ABSORPTION CEILING ON MEASURED RESIST CONTRAST

Premises and conventions

- Positive-tone film, thickness D. Depth z runs from 0 at the top to D at the substrate.
- E is the dose just inside the top surface. Local dose: E exp(−αz), with α the natural-log absorption coefficient, constant in depth and during exposure. No light returns from the substrate.
- Local development rate: R(z) = k [E exp(−αz)]^g, with k, g, α > 0.
- The developer front starts at z = 0 and moves straight down at the local rate. The development time t is the same for every dose.
- s is the front depth at time t, and T = 1 − s/D is the remaining thickness fraction.
- Measured contrast: m = −dT/d ln E at clearing, taken from the low-dose side, where film still remains. On a log₁₀ E axis the slope is m ln 10.
- A fixed fraction of light reflected at the top surface shifts ln E by a constant and leaves m unchanged.

Model film: exposure at 248 nm, thickness D = 500 nm, standing for a strongly absorbing novolac film. Assumed parameters: α = 0.004 nm⁻¹ and g = 3. Hence αD = 2. The numbers below are the model's.

1. WRONG ATTEMPT (the answer reached here is false)

(W1) Average dose in the film:
  Ē = (1/D) ∫₀ᴰ E exp(−αz) dz = E [1 − exp(−αD)]/(αD)

(W2) Take one rate for the whole film:
  R̄ = k Ē^g

(W3) Front depth after time t:
  s = R̄ t = k t Ē^g

(W4) Ē is proportional to E, so s is proportional to E^g:
  −dT/d ln E = (1/D) ds/d ln E = g s/D

At clearing s = D, which gives

  m = g   (WRONG)

For the model film this claims m = 3.

2. The symptom

The wrong answer does not contain α. A shift argument shows that it cannot hold when gαD > 1.

Raise the dose from E to E exp(δ), with δ > 0 and the higher dose no greater than the clearing dose. The local dose becomes

  E exp(δ) exp(−αz) = E exp[−α(z − δ/α)]

This is the old profile moved down by δ/α. The front must first cross the added layer 0 < z < δ/α, which takes some time. Below that layer it meets the old profile, with less time left than before. If it does not get through the layer, its depth is less than δ/α. In both cases s grows by less than δ/α.

Divide by Dδ and let δ → 0:

  m ≤ 1/(αD)

For the model film the ceiling is 0.500, while the attempt claims 3. The claim m = g breaks the bound whenever gαD > 1.

3. The faulty line

W1 is a correct average. W2 is the fault: it gives the front the same speed at every depth.

Times add along the path, not doses. A layer dz takes the time dz/R(z), so the condition on s is

  ∫₀ˢ dz/R(z) = t   (1)

A half-mend also fails. Average 1/R over the full film and use the constant speed

  v = D / ∫₀ᴰ dz/R = k E^g · αgD/[exp(αgD) − 1]

Setting vt = D reproduces (1) at s = D, so the clearing dose is right. But v is still proportional to E^g, so the slope at clearing is still g. The upper limit in (1) has to be the moving front s.

4. Mended derivation

Step 1. Insert the rate in (1):

  [exp(αgs) − 1]/(αg k E^g) = t

Step 2. Solve for the front depth. With X = αg k t E^g,

  s = ln(1 + X)/(αg)

Step 3. Since dX/d ln E = gX,

  −dT/d ln E = (1/D) ds/d ln E = [1/(αD)] · X/(1 + X)

Step 4. At clearing s = D, so 1 + X = exp(αgD) and X/(1 + X) = 1 − exp(−αgD). Therefore

  m = [1 − exp(−αgD)]/(αD)   (2)

Checks on (2)

- Transparent film: as αD → 0 at fixed g, 1 − exp(−αgD) → αgD, so m → g.
- Ceiling: exp(−αgD) > 0, so m < 1/(αD), as the shift argument requires.
- Thickness: (2) can be written m = g ∫₀¹ exp(−αgDu) du. The integrand is below 1 for u > 0 and falls as D grows. So m < g, and m falls with thickness.

Reading of (2)

Differentiating (1) with respect to ln E gives ds/d ln E = g t R(s). At clearing,

  m = g · R(D)/(D/t)

The contrast is g times the ratio of the rate at the bottom to the mean front speed. Absorption makes the bottom the slowest part of the path, so the ratio is below 1.

5. Size of the error in the model film

Slope

  wrong: m = 3
  right: m = 0.499
  ceiling: 1/(αD) = 0.500

The wrong slope is too large by the factor αgD/[1 − exp(−αgD)] = 6.01.

Clearing dose

Let E_w be the clearing dose from W3 and E_c the one from (1). Then

  k t E_w^g = D {αD/[1 − exp(−αD)]}^g
  k t E_c^g = [exp(αgD) − 1]/(αg)

and their ratio is

  E_w/E_c = {αD/[1 − exp(−αD)]} · {αgD/[exp(αgD) − 1]}^(1/g) = 0.569

The average-dose route puts the clearing dose 43.1 % too low. The sign follows from convexity: the dose to the power −g is a convex function of dose, so the mean of 1/R exceeds 1/R at the mean dose. The true front needs more time, or more dose, than W3 allows.

Film left at the false clearing dose

Put E = E_w in Step 2:

  T = 1 − ln(1 + αgD {αD/[1 − exp(−αD)]}^g)/(αgD) = 0.280

At the dose where the wrong attempt has the film cleared, 140 nm remain.

Same α and g, other thicknesses

  D (nm) | αD | wrong m | right m | 1/(αD)
  25 | 0.100 | 3 | 2.59 | 10
  100 | 0.400 | 3 | 1.75 | 2.50
  500 | 2 | 3 | 0.499 | 0.500

6. Consequence for reading a contrast curve

From (2), ∂m/∂g = exp(−αgD). For the model film this is 0.00248. Doubling g from 3 to 6 moves m from 0.498761 to 0.499997. At this thickness the slope reports αD, and g hardly enters.

The two curves of m from (2) merge with the ceiling 1/(αD) as the film gets thicker, the one with the larger g first. They are drawn against the thickness D for g = 3 and g = 6, with α held at 0.004 nm⁻¹. Towards thin films they separate, and the curve for g = 3 approaches the horizontal line m = g of the wrong attempt.

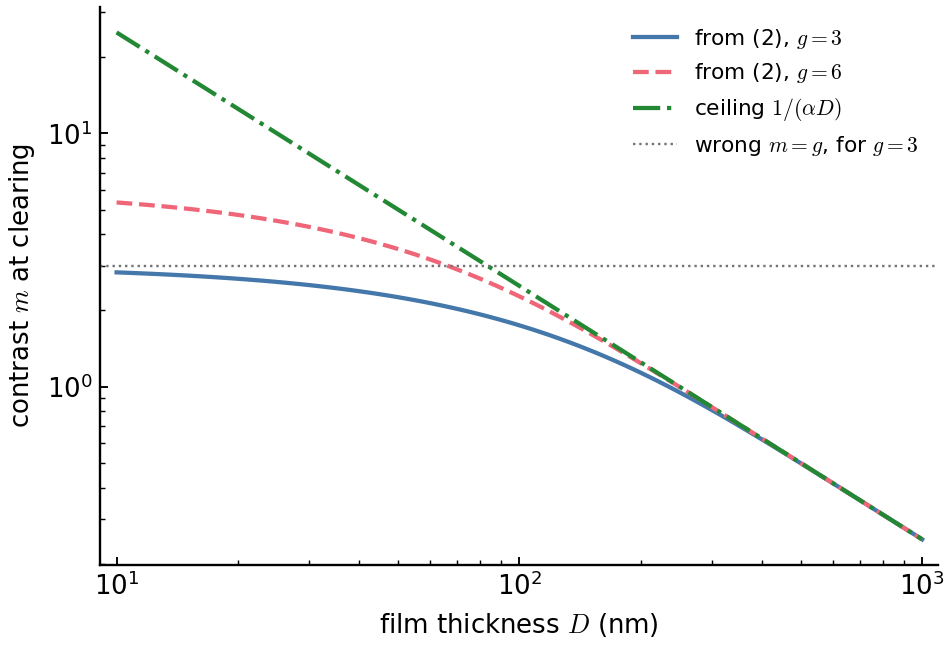

To extract g from a measured m, invert (2):

  g = −ln(1 − mαD)/(αD)

This requires mαD < 1. As mαD approaches 1, the logarithm diverges and a small error in m or α becomes a large error in g. Under the premises above, a reading with mαD ≥ 1 contradicts the model for every finite g.